Micromask tail below the mean passivation threshold

A floor on which layers are gained more slowly than a covered site loses them can still carry a few sites with thick cover. This section derives the density of such sites from a layer-counting model and finds the passivation rate at which it reaches a chosen value. The model is written for GeOₓ-rich patches on a SiGe floor in an HBr–O₂ plasma.

1. Premises and conventions

(a) The floor is divided into N_s identical sites per unit area. The sites are statistically independent. Each carries a whole number n = 0, 1, 2, … of GeOₓ-rich layers.

(b) In a short time dt a site gains one layer with probability p dt, whatever its n. A covered site (n ≥ 1) loses its top layer with probability r dt. A bare site has no layer to lose. The rates p and r are constant in time, and the events have no memory.

(c) SiGe at a bare site recedes at speed v. A covered site does not recede.

(d) A site counts as a micromask at a given instant if it then carries at least m layers, where m ≥ 1 is a fixed integer.

The ratio of the two rates is written ρ = p/r. P_n is the probability of exactly n layers, and Q_m = P_m + P_(m+1) + … is the probability of at least m layers.

2. The mean threshold

Additions raise the mean layer number ⟨n⟩ at rate p. Removals lower it at rate r times the probability that the site is covered, which is 1 − P_0. Hence

d⟨n⟩/dt = p − r(1 − P_0) ≥ p − r.

For p > r the mean cover therefore grows at least linearly in time. The mean-balance criterion compares the gain p with the loss r of a covered site, and it places the onset of general masking at

p = r, or ρ = 1.

The rest of the derivation takes 0 < p < r, the side on which this criterion predicts no general masking.

3. Stationary layer distribution

A site enters the state n from n − 1 by an addition or from n + 1 by a removal, and it leaves by either event. The probabilities obey

dP_0/dt = r P_1 − p P_0,
dP_n/dt = p P_(n−1) + r P_(n+1) − (p + r) P_n for n ≥ 1.

The tail Q_m has a simpler balance. Events among states that all have at least m layers leave Q_m unchanged. It grows when a site passes from m − 1 to m and shrinks when a site passes from m to m − 1:

dQ_m/dt = p P_(m−1) − r P_m.

In the stationary state the left side is zero for every m ≥ 1, so

P_m = ρ P_(m−1).

Repeated use of this relation gives P_n = ρⁿ P_0. The probabilities must add up to one. Since ρ < 1, the geometric series converges:

1 = P_0 (1 + ρ + ρ² + …) = P_0/(1 − ρ).

Therefore

P_0 = 1 − ρ and P_n = (1 − ρ) ρⁿ.

This stationary distribution is unique, because the recursion and the normalisation fix every P_n. Every state can be reached from every other, and the total event rate of a site never exceeds p + r. The convergence theorem for irreducible continuous-time Markov chains that do not explode and have a stationary distribution then applies: the layer distribution tends to this one from any initial cover.

The mean layer number is

⟨n⟩ = Σ n (1 − ρ) ρⁿ = ρ/(1 − ρ).

It is finite for every ρ < 1 and diverges as ρ → 1. For ρ ≥ 1 the terms ρⁿ P_0 cannot be normalised, so no stationary distribution exists.

4. The tail and the micromask density

Summing the stationary probabilities from m upwards gives

Q_m = (1 − ρ)(ρ^m + ρ^(m+1) + …) = (1 − ρ) ρ^m/(1 − ρ) = ρ^m.

There are N_s sites per area, each with this probability of being a micromask. The expected micromask density is

N = N_s (p/r)^m.

It is positive for every p > 0, and hence also below the mean threshold.

A floor that starts bare approaches this density from below. To see this, let one site start bare and let a second start with a layer number drawn from the stationary distribution. Expose both to the same sequence of addition events at rate p and removal attempts at rate r, where an attempt on a bare site does nothing. An addition raises both numbers by one. A removal attempt changes each number n to the larger of n − 1 and 0. Neither event can reverse the initial order, so the first site never carries more layers than the second. The second remains stationary, and thus

Q_m(t) ≤ ρ^m at every time t.

5. The tail threshold

Let N_c be the micromask density chosen as the criterion, with 0 < N_c < N_s. Setting N = N_c gives

(p/r)^m = N_c/N_s.

The left side increases strictly with p/r, so there is one solution:

(p/r)_c = ρ_c = (N_c/N_s)^(1/m).

Because N_c/N_s < 1, this ratio is below one. The chosen density is reached before the mean threshold p = r. The logarithmic form shows the distance between the two:

ln(1/ρ_c) = (1/m) ln(N_s/N_c).

A larger m brings the tail threshold closer to the mean threshold. A smaller tolerated density N_c moves it further below.

The slope of the density follows from ln N = ln N_s + m ln ρ:

d ln N/d ln ρ = m.

A small relative change of p/r is thus multiplied by m in the micromask density.

N_c is an expected density. In an area A that contains the whole number N_s A of sites, the number of micromasks is binomially distributed, because the sites are independent. The probability of finding at least one is

W = 1 − (1 − ρ^m)^(N_s A).

6. Duration of cover and the meaning of m

Let T be the mean time in which a site with k ≥ 1 layers first reaches k − 1 layers. The rates are the same at every covered level, so T does not depend on k.

T is finite. Let τ be the random time of this first descent. Until τ the site is covered and its mean layer number changes at rate p − r. Stopping at the earlier of τ and a fixed time t gives

(r − p) E[min(τ, t)] = k − E[n at the stopping time] ≤ 1,

where E denotes the expected value. The last step holds because n is then at least k − 1. Letting t grow without bound shows that T ≤ 1/(r − p).

The value of T follows from the first event. The mean wait for it is 1/(p + r). With probability r/(p + r) it is a removal and the descent is complete. With probability p/(p + r) it is an addition, after which two levels must be descended, each in the mean time T:

T = 1/(p + r) + 2T p/(p + r).

Multiplication by p + r gives T(p + r) = 1 + 2pT, and so

T = 1/(r − p).

New crossings from m − 1 to m occur per area and time at the rate

G = N_s p P_(m−1) = N_s p (1 − ρ) ρ^(m−1) = N_s (r − p) ρ^m.

Each crossing is followed by a mean time T with at least m layers. The product G T is N_s ρ^m, in agreement with section 4.

A site that has just reached m layers must descend m levels before it is bare. It stays covered for the mean time

t_m = m/(r − p).

Meanwhile the surrounding floor, averaged over many independent sites in the stationary state, recedes at speed v P_0 = v(1 − ρ). The mean further relief that the site gains above this average floor is

h_m = v(1 − ρ) m/(r − p) = m v/r,

since r − p = r(1 − ρ). The rate p has cancelled. The layer number m can therefore be set by a relief criterion: a required mean further relief h calls for the smallest integer m that is not below h r/v.

7. Numerical illustration: SiGe floor in HBr–O₂

All material and plasma parameters here are assumed values of a model system. Each site is a square of assumed side a = 10 nm, so that

N_s = 1/a² = 1.00 × 10¹² cm⁻².

The assumed removal rate is r = 2 s⁻¹, and bare SiGe recedes at an assumed v = 2 nm/s. A micromask is assumed to need m = 20 layers. By section 6 this corresponds to a mean further relief of

h_m = m v/r = 20 nm.

The gain rate is assumed to be proportional to the O₂ fraction x of the feed, p = κx, with an assumed κ = 50 s⁻¹ and with r and v held fixed. The mean threshold p = r then lies at

x_mean = r/κ = 4 % O₂.

The criterion is a micromask density N_c = 10⁶ cm⁻². The tail threshold is

ρ_c = (N_c/N_s)^(1/m) = 0.501,
p_c = ρ_c r = 1.00 s⁻¹,
x_c = p_c/κ = 2.00 % O₂.

The chosen density is thus reached at 50.1 % of the O₂ fraction at which the mean balance changes sign. At this point a site carries on average ρ_c/(1 − ρ_c) = 1.00 layers, and the fraction of bare sites is 1 − ρ_c = 0.499. A site that reaches m layers stays covered for a further mean time t_m = 20.0 s.

In an inspected area A = 10⁻⁶ cm² the expected number of micromasks at x_c is N_c A = 1. The probability of finding at least one there is W = 0.632.

Raising the O₂ fraction to 2.5 % gives ρ = κx/r = 0.625, which is still below the mean threshold. The expected density becomes

N = N_s ρ^m = 8.27 × 10⁷ cm⁻²,

which is 82.7 times the criterion. In this model, an O₂ setting chosen by the mean balance p < r alone can therefore exceed the permitted micromask density; the condition that keeps the stationary density below N_c is p/r < (N_c/N_s)^(1/m).

The plot below shows the stationary micromask density N against the O₂ fraction x up to the mean threshold, with m = 20, a = 10 nm, r = 2 s⁻¹ and κ = 50 s⁻¹ held fixed. The curve crosses the criterion N_c at x_c = 2.00 % O₂ and stays above it over the whole range from there to the mean threshold at 4 % O₂.

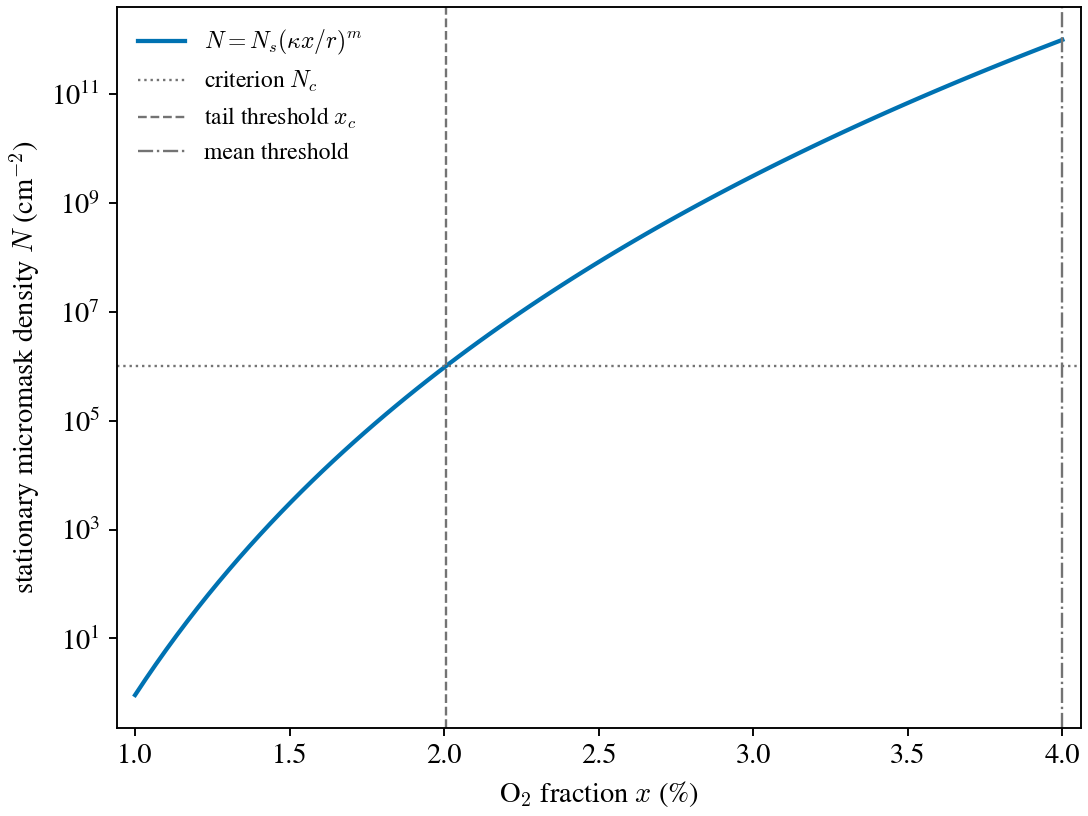

